# $G_0W_0$ as a linear eigenvalue problem and its link to ring coupled cluster

The poles of the $G_0W_0$ Green's function are eigenvalues of a frequency-independent matrix. A similarity transformation turns it into an equation-of-motion (EOM) matrix built on the direct ring coupled-cluster doubles (drCCD) state in quasi-boson form. It lacks the second-order exchange term of EOM coupled cluster with singles and doubles (EOM-CCSD).

## 1. Premises

- We use atomic units, zero temperature and a finite basis of real spin orbitals.
- The reference is a closed-shell Hartree–Fock (HF) determinant with canonical energies $\varepsilon_p$. Indices $i,j,k$ are occupied, $a,b$ virtual and $p,q,r,s$ general. Every $\varepsilon_a$ exceeds every $\varepsilon_i$.
- $(pq|rs)$ is the Coulomb integral between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$, and $\langle pq\Vert rs\rangle=(pr|qs)-(ps|qr)$.
- Screening is treated in the direct random-phase approximation (RPA).
- Exchange is already contained in $\varepsilon$, so $G(\omega)=[\omega-\varepsilon-\Sigma(\omega)]^{-1}$, where $\Sigma$ is the correlation self-energy, kept as a full matrix.

In the space of pairs $ia$, define

$$\Delta_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab},\qquad B_{ia,jb}=(ia|jb),\qquad A=\Delta+B,$$

and the column vectors $(V_{pq})_{ia}=(pq|ia)$. The matrix $\Delta$ is positive definite, and $B$ is positive semidefinite because the Coulomb kernel is positive.

## 2. Screening and self-energy

By this positivity, $\Delta^{1/2}(\Delta+2B)\Delta^{1/2}=U\Omega^2U^{\mathsf T}$ with $U$ orthogonal and $\Omega$ diagonal, $\Omega_m>0$. Define $X$ and $Y$ by $X\pm Y=\Delta^{\pm1/2}U\Omega^{\mp1/2}$. Substitution gives

$$(A\pm B)(X\pm Y)=(X\mp Y)\Omega,\qquad (X+Y)^{\mathsf T}(X-Y)=1. \tag{1}$$

The sum and difference of the first two relations are the RPA equations,

$$AX+BY=X\Omega,\qquad BX+AY=-Y\Omega. \tag{2}$$

The symmetric and antisymmetric parts of the last relation are

$$X^{\mathsf T}X-Y^{\mathsf T}Y=1,\qquad X^{\mathsf T}Y=Y^{\mathsf T}X. \tag{3}$$

The independent-particle response is $\chi_0=(\omega-\Delta)^{-1}-(\omega+\Delta)^{-1}$, and the ring sum is $\chi=(\chi_0^{-1}-B)^{-1}$. Since $\chi_0^{-1}-B=\tfrac12\Delta^{-1/2}U(\omega^2-\Omega^2)U^{\mathsf T}\Delta^{-1/2}$,

$$\chi=(X+Y)\,\frac{2\Omega}{\omega^2-\Omega^2}\,(X+Y)^{\mathsf T}.$$

With $w_{pq}=(X+Y)^{\mathsf T}V_{pq}$ and $\eta\to0^+$, the time-ordered correlation part $V_{pq}^{\mathsf T}\chi V_{rs}$ of the screened interaction is

$$W^c_{pq,rs}(\omega)=\sum_m w^m_{pq}w^m_{rs}\left[\frac1{\omega-\Omega_m+i\eta}-\frac1{\omega+\Omega_m-i\eta}\right].$$

The HF propagator is $G^0_r(\omega)=(\omega-\varepsilon_r+i\sigma_r\eta)^{-1}$, with $\sigma_i=-1$ and $\sigma_a=+1$. The self-energy is defined by

$$\Sigma_{pq}(\omega)=\frac{i}{2\pi}\sum_r\int d\omega'\,G^0_r(\omega+\omega')\,W^c_{pr,qr}(\omega').$$

The integrand decays as $\omega'^{-3}$, so we close the contour in the half-plane that is free of the pole of $G^0_r$. This picks up $\omega'=\Omega_m$ for occupied $r$ and $\omega'=-\Omega_m$ for virtual $r$:

$$\Sigma_{pq}(\omega)=\sum_{im}\frac{w^m_{pi}w^m_{qi}}{\omega-\varepsilon_i+\Omega_m}+\sum_{am}\frac{w^m_{pa}w^m_{qa}}{\omega-\varepsilon_a-\Omega_m}. \tag{4}$$

## 3. The linear eigenvalue problem

Arrange the couplings as $(w_{\rm o})_{im,p}=w^m_{pi}$ and $(w_{\rm v})_{am,p}=w^m_{pa}$, and form the real symmetric matrix

$$\mathcal H=\begin{pmatrix}\varepsilon&w_{\rm o}^{\mathsf T}&w_{\rm v}^{\mathsf T}\\ w_{\rm o}&\varepsilon_i-\Omega&0\\ w_{\rm v}&0&\varepsilon_a+\Omega\end{pmatrix}, \tag{5}$$

with one diagonal block for each $i$ and each $a$. Let an eigenvector with eigenvalue $E$ have one-particle part $x$ and remaining components $y_{rm}$. For nonzero denominators, the lower rows give

$$y_{rm}=\frac{\sum_p w^m_{pr}x_p}{E-\varepsilon_r-\sigma_r\Omega_m}.$$

Inserting this into the first row gives the quasiparticle equation $[\varepsilon+\Sigma(E)]x=Ex$. The same elimination, a Schur complement, shows that the one-particle block of $(\omega-\mathcal H)^{-1}$ is $G$. With orthonormal eigenvectors of $\mathcal H$,

$$G(\omega)=\sum_n\frac{x_nx_n^{\mathsf T}}{\omega-E_n}.$$

Every pole of $G$ is thus an eigenvalue of $\mathcal H$, and every eigenvalue with $x_n\ne0$ is a pole, with weight $x_n^{\mathsf T}x_n$.

## 4. Ring amplitudes

By (3), $X^{\mathsf T}X=1+Y^{\mathsf T}Y$, so $X$ is invertible. Set $T=YX^{-1}$. Then (3) states that $T$ is symmetric and that

$$1-T^2=(XX^{\mathsf T})^{-1}, \tag{6}$$

so $1\pm T$ are invertible. Multiplying the first equation of (2) by $X^{-1}$ from the right gives

$$M\equiv A+BT=X\Omega X^{-1}. \tag{7}$$

Hence $M$ has the eigenvalues $\Omega_m$. The second equation becomes $B+AT=-TM$, which is the drCCD amplitude equation

$$B+AT+TA+TBT=0. \tag{8}$$

We also need the left amplitudes $\Lambda=T(1-T^2)^{-1}$. They are symmetric, and (6) gives $\Lambda=YX^{\mathsf T}=XY^{\mathsf T}$. From (1), $A\pm B=(X\mp Y)\Omega(X\mp Y)^{\mathsf T}$. Subtracting these two relations gives $B=-X\Omega Y^{\mathsf T}-Y\Omega X^{\mathsf T}$, which by (7) reads

$$B+M\Lambda+\Lambda M^{\mathsf T}=0. \tag{9}$$

## 5. The quasi-boson Hamiltonian

The quasi-boson premise represents each screening pair $ia$ by an ideal boson $\beta_{ia}$ that commutes with the electron operators $c_p$ and $c_p^\dagger$. With $N_{pq}=c_p^\dagger c_q-\langle c_p^\dagger c_q\rangle_{\rm HF}$, the model is

$$H=\sum_p\varepsilon_pc_p^\dagger c_p+H_B+\sum_{pq}N_{pq}\,V_{pq}\cdot(\beta+\beta^\dagger),$$

$$H_B=\beta^\dagger\cdot A\beta+\tfrac12\left(\beta^\dagger\cdot B\beta^\dagger+\beta\cdot B\beta\right).$$

Let $\hat T=\tfrac12\beta^\dagger\cdot T\beta^\dagger$. The commutator series terminates, so $e^{-\hat T}\beta e^{\hat T}=\beta+T\beta^\dagger$, while $\beta^\dagger$ is unchanged. Normal ordering gives

$$e^{-\hat T}H_Be^{\hat T}=E_c+\beta^\dagger\cdot M^{\mathsf T}\beta+\tfrac12\beta\cdot B\beta+\tfrac12\beta^\dagger\cdot(B+AT+TA+TBT)\beta^\dagger,$$

with $E_c=\tfrac12\operatorname{tr}BT$. The last term vanishes by (8). The drCCD state $e^{\hat T}|0\rangle$, built on the boson vacuum, is therefore an eigenstate of $H_B$ with energy $E_c$.

Next let $\hat\Lambda=\tfrac12\beta\cdot\Lambda\beta$, for which $e^{\hat\Lambda}\beta^\dagger e^{-\hat\Lambda}=\beta^\dagger+\Lambda\beta$. This second transformation replaces $B$ in the $\beta\beta$ term by the left side of (9), and so removes that term. Together the two transformations send

$$\beta+\beta^\dagger\to(1+T)\beta^\dagger+[1+(1+T)\Lambda]\beta,$$

where $1+(1+T)\Lambda=(1-T)^{-1}$. Thus $\tilde H=e^{\hat\Lambda}e^{-\hat T}He^{\hat T}e^{-\hat\Lambda}$ is

$$\tilde H=E_c+\sum_p\varepsilon_pc_p^\dagger c_p+\beta^\dagger\cdot M^{\mathsf T}\beta+\sum_{pq}N_{pq}f_{pq},$$

$$f_{pq}=u_{pq}\cdot\beta^\dagger+\tilde u_{pq}\cdot\beta,\qquad u_{pq}=(1+T)V_{pq},\qquad\tilde u_{pq}=(1-T)^{-1}V_{pq}.$$

## 6. The equation of motion

Averages are now taken in $|{\rm HF}\rangle|0\rangle$. In terms of untransformed operators, the boson ket is the drCCD state and the bra is its dual $\langle0|e^{\hat\Lambda}e^{-\hat T}$.

Choose the operators $O_I\in\{c_p,\ c_i\beta^\dagger,\ c_a\beta\}$, which satisfy $\langle\{O_I,O_J^\dagger\}\rangle=\delta_{IJ}$. The products $c_i\beta$ and $c_a\beta^\dagger$ annihilate the reference from both sides and have no projection on this set. The EOM problem is defined by projecting $[Q,\tilde H]=EQ$, with $Q$ a linear combination of the $O_I$, onto the set. Its energies are the eigenvalues of

$$\mathcal H^{\rm CC}_{IJ}=\langle\{[O_I,\tilde H],O_J^\dagger\}\rangle.$$

**First row.** It follows from $[c_p,\tilde H]=\varepsilon_pc_p+\sum_rc_rf_{pr}$.

**Lower diagonal blocks.** The uncoupled part of $\tilde H$ gives the commutators $c_i(\varepsilon_i-M)\beta^\dagger$ and $c_a(\varepsilon_a+M^{\mathsf T})\beta$. The coupling adds nothing within or between these blocks, since it leaves an odd number of boson operators.

**First column.** The coupling gives

$$[c_i\beta^\dagger,N_{pq}f_{pq}]=[c_i,N_{pq}]\beta^\dagger f_{pq}-N_{pq}c_i\,\tilde u_{pq},$$

$$[c_a\beta,N_{pq}f_{pq}]=[c_a,N_{pq}]f_{pq}\beta+c_aN_{pq}\,u_{pq}.$$

The first term on each right side has zero vacuum average. For the second terms, Wick's theorem gives $\langle\{N_{pq}c_i,c_s^\dagger\}\rangle=-\delta_{pi}\delta_{qs}$ and $\langle\{c_aN_{pq},c_s^\dagger\}\rangle=\delta_{pa}\delta_{qs}$.

With $u$ and $\tilde u$ arranged like $w$, the result is

$$\mathcal H^{\rm CC}=\begin{pmatrix}\varepsilon&u_{\rm o}^{\mathsf T}&\tilde u_{\rm v}^{\mathsf T}\\ \tilde u_{\rm o}&\varepsilon_i-M&0\\ u_{\rm v}&0&\varepsilon_a+M^{\mathsf T}\end{pmatrix}. \tag{10}$$

Since $(1+T)X=X+Y$, we have $X^{\mathsf T}u_{pq}=w_{pq}$. Equation (6) gives $X^{-1}=X^{\mathsf T}(1-T^2)$, so also $X^{-1}\tilde u_{pq}=w_{pq}$. Together with (7), these relations give

$$\boxed{\mathcal S^{-1}\mathcal H^{\rm CC}\mathcal S=\mathcal H,\qquad\mathcal S=\operatorname{diag}\left(1,\;X,\;(X^{\mathsf T})^{-1}\right).}$$

Because $\mathcal S$ leaves the one-particle block untouched, the EOM problem reproduces both the $G_0W_0$ energies and the matrix $G(\omega)$.

If $\Lambda$ is set to zero, the surviving $\beta\cdot B\beta$ term generates $c_i\beta$, which has no projection. The diagonal blocks keep their eigenvalues, but $\tilde u$ is replaced by $V$. The equivalence therefore needs the left amplitudes as well as (7).

## 7. The missing exchange term

Count orders in the two-electron integrals at fixed $\varepsilon$. Take an occupied level $k$ that is nondegenerate apart from spin, and assume that

$$D_{ija}=\varepsilon_k+\varepsilon_a-\varepsilon_i-\varepsilon_j,\qquad D_{iab}=\varepsilon_k+\varepsilon_i-\varepsilon_a-\varepsilon_b$$

are nonzero. By (8), $T$ is of first order, so to leading order $u=\tilde u=V$ and $M=\Delta$. The second-order shift $E-\varepsilon_k$ from (10) is then

$$\Sigma^{\rm d}=\sum_{ija}\frac{(ki|ja)^2}{D_{ija}}+\sum_{iab}\frac{(ka|ib)^2}{D_{iab}}.$$

EOM-CCSD for ionization diagonalizes the electronic Hamiltonian, transformed with fermionic singles and doubles, among one-hole and two-hole-one-particle determinants. Its energy is $E=E_N-E_{N-1}$, the difference of the $N$- and $(N-1)$-electron energies.

By Brillouin's theorem the singles start at second order, and they enter $E$ at third. The first-order doubles are $t_{ki}^{ab}=\langle ab\Vert ki\rangle/D_{iab}$. Through second order, the one-hole diagonal element is $\varepsilon_k+\tfrac12\sum_{iab}\langle ki\Vert ab\rangle t_{ki}^{ab}$. The first-order coupling to two-hole-one-particle determinants is $\langle ka\Vert ij\rangle$ in both directions, up to a common sign. Perturbation theory gives the shift

$$\frac12\sum_{ija}\frac{\langle ka\Vert ij\rangle^2}{D_{ija}}+\frac12\sum_{iab}\frac{\langle ki\Vert ab\rangle^2}{D_{iab}}=\Sigma^{\rm d}+\Sigma^{\rm x}.$$

On expanding the squares, the squared integrals sum to $\Sigma^{\rm d}$ and the cross terms give

$$\Sigma^{\rm x}=-\sum_{ija}\frac{(ki|ja)(kj|ia)}{D_{ija}}-\sum_{iab}\frac{(ka|ib)(kb|ia)}{D_{iab}}.$$

This is the second-order exchange term absent from $G_0W_0$.

With a single occupied spatial orbital, the spatial integrals in $\Sigma^{\rm d}$ and $\Sigma^{\rm x}$ coincide. The direct term has a free spin sum worth 2, whereas exchange fixes all spins. Hence $\Sigma^{\rm x}=-\tfrac12\Sigma^{\rm d}$, and for two electrons the second-order $G_0W_0$ shift is twice that of EOM-CCSD.

## 8. Illustration: Li⁺ in three Gaussians

Take nuclear charge $Z$ = 3 and a model basis of three functions $e^{-\alpha_\mu r^2}$ with assumed exponents 0.8, 4.0 and 20.0 bohr⁻². The results belong to this model basis. With $\gamma=\alpha_\mu+\alpha_\nu$ and $\gamma'=\alpha_\kappa+\alpha_\tau$, the overlap, one-electron and Coulomb integrals are

$$S_{\mu\nu}=\left(\frac\pi\gamma\right)^{3/2},\qquad h_{\mu\nu}=\frac{3\alpha_\mu\alpha_\nu}{\gamma}S_{\mu\nu}-\frac{2\pi Z}{\gamma},\qquad(\mu\nu|\kappa\tau)=\frac{2\pi^{5/2}}{\gamma\gamma'\sqrt{\gamma+\gamma'}}.$$

Self-consistent HF gives the orbital energies -2.7653, 2.6278 and 28.2001 hartree. In spatial orbitals, the two singlet pairs have $B_{ia,jb}=2(ia|jb)$ and $(V_{pq})_{ia}=\sqrt2\,(pq|ia)$. Triplet pairs have $B=0$ and $V=0$ and decouple. For each spin, (5) and (10) thus have dimension $3+2+4=9$.

The RPA energies are 6.0263 and 31.5350 hartree. The amplitude matrix $T$ has eigenvalues -0.05717 and -0.00739, and $A+BT$ has eigenvalues 6.0263 and 31.5350 hartree, as (7) requires.

Near the 1s level, dropping the left amplitudes raises the self-energy above its $G_0W_0$ value, and the direct second-order approximation, which equals $\Sigma^{\rm d}$ at $\omega=\varepsilon_{1s}$, lies higher still. The curves show the element $\Sigma_{1s,1s}(\omega)$ obtained by eliminating the lower blocks of (10), for $Z$ = 3 in this basis. With $\Lambda$ kept, (5) and (10) give the same curve, that of (4), at every frequency.

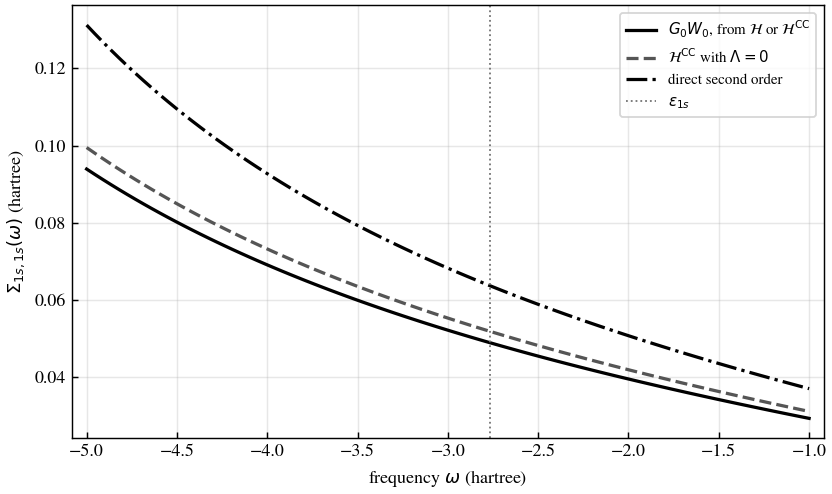

For two electrons, the CCSD and ionization spaces span all two- and one-electron states of the basis. The EOM-CCSD value is therefore the difference of the lowest two- and one-electron eigenvalues.

| Route to the 1s level | $E$ (hartree) | $E-\varepsilon_{1s}$ (hartree) |
|---|---|---|
| Quasiparticle equation with (4), iterated | -2.717099 | 0.048197 |
| Eigenvalue of $\mathcal H$ | -2.717099 | 0.048197 |
| Eigenvalue of $\mathcal H^{\rm CC}$ | -2.717099 | 0.048197 |
| Same, with $\Lambda=0$ | -2.714250 | 0.051046 |
| EOM-CCSD | -2.729058 | 0.036239 |

The first three rows agree and give an ionization energy $-E$ of 73.94 eV, with pole weight 0.9870. Dropping the left amplitudes moves the level by 0.00285 hartree. At second order, $G_0W_0$ contains $\Sigma^{\rm d}$ = 0.06370 hartree and lacks $\Sigma^{\rm x}$ = -0.03185 hartree.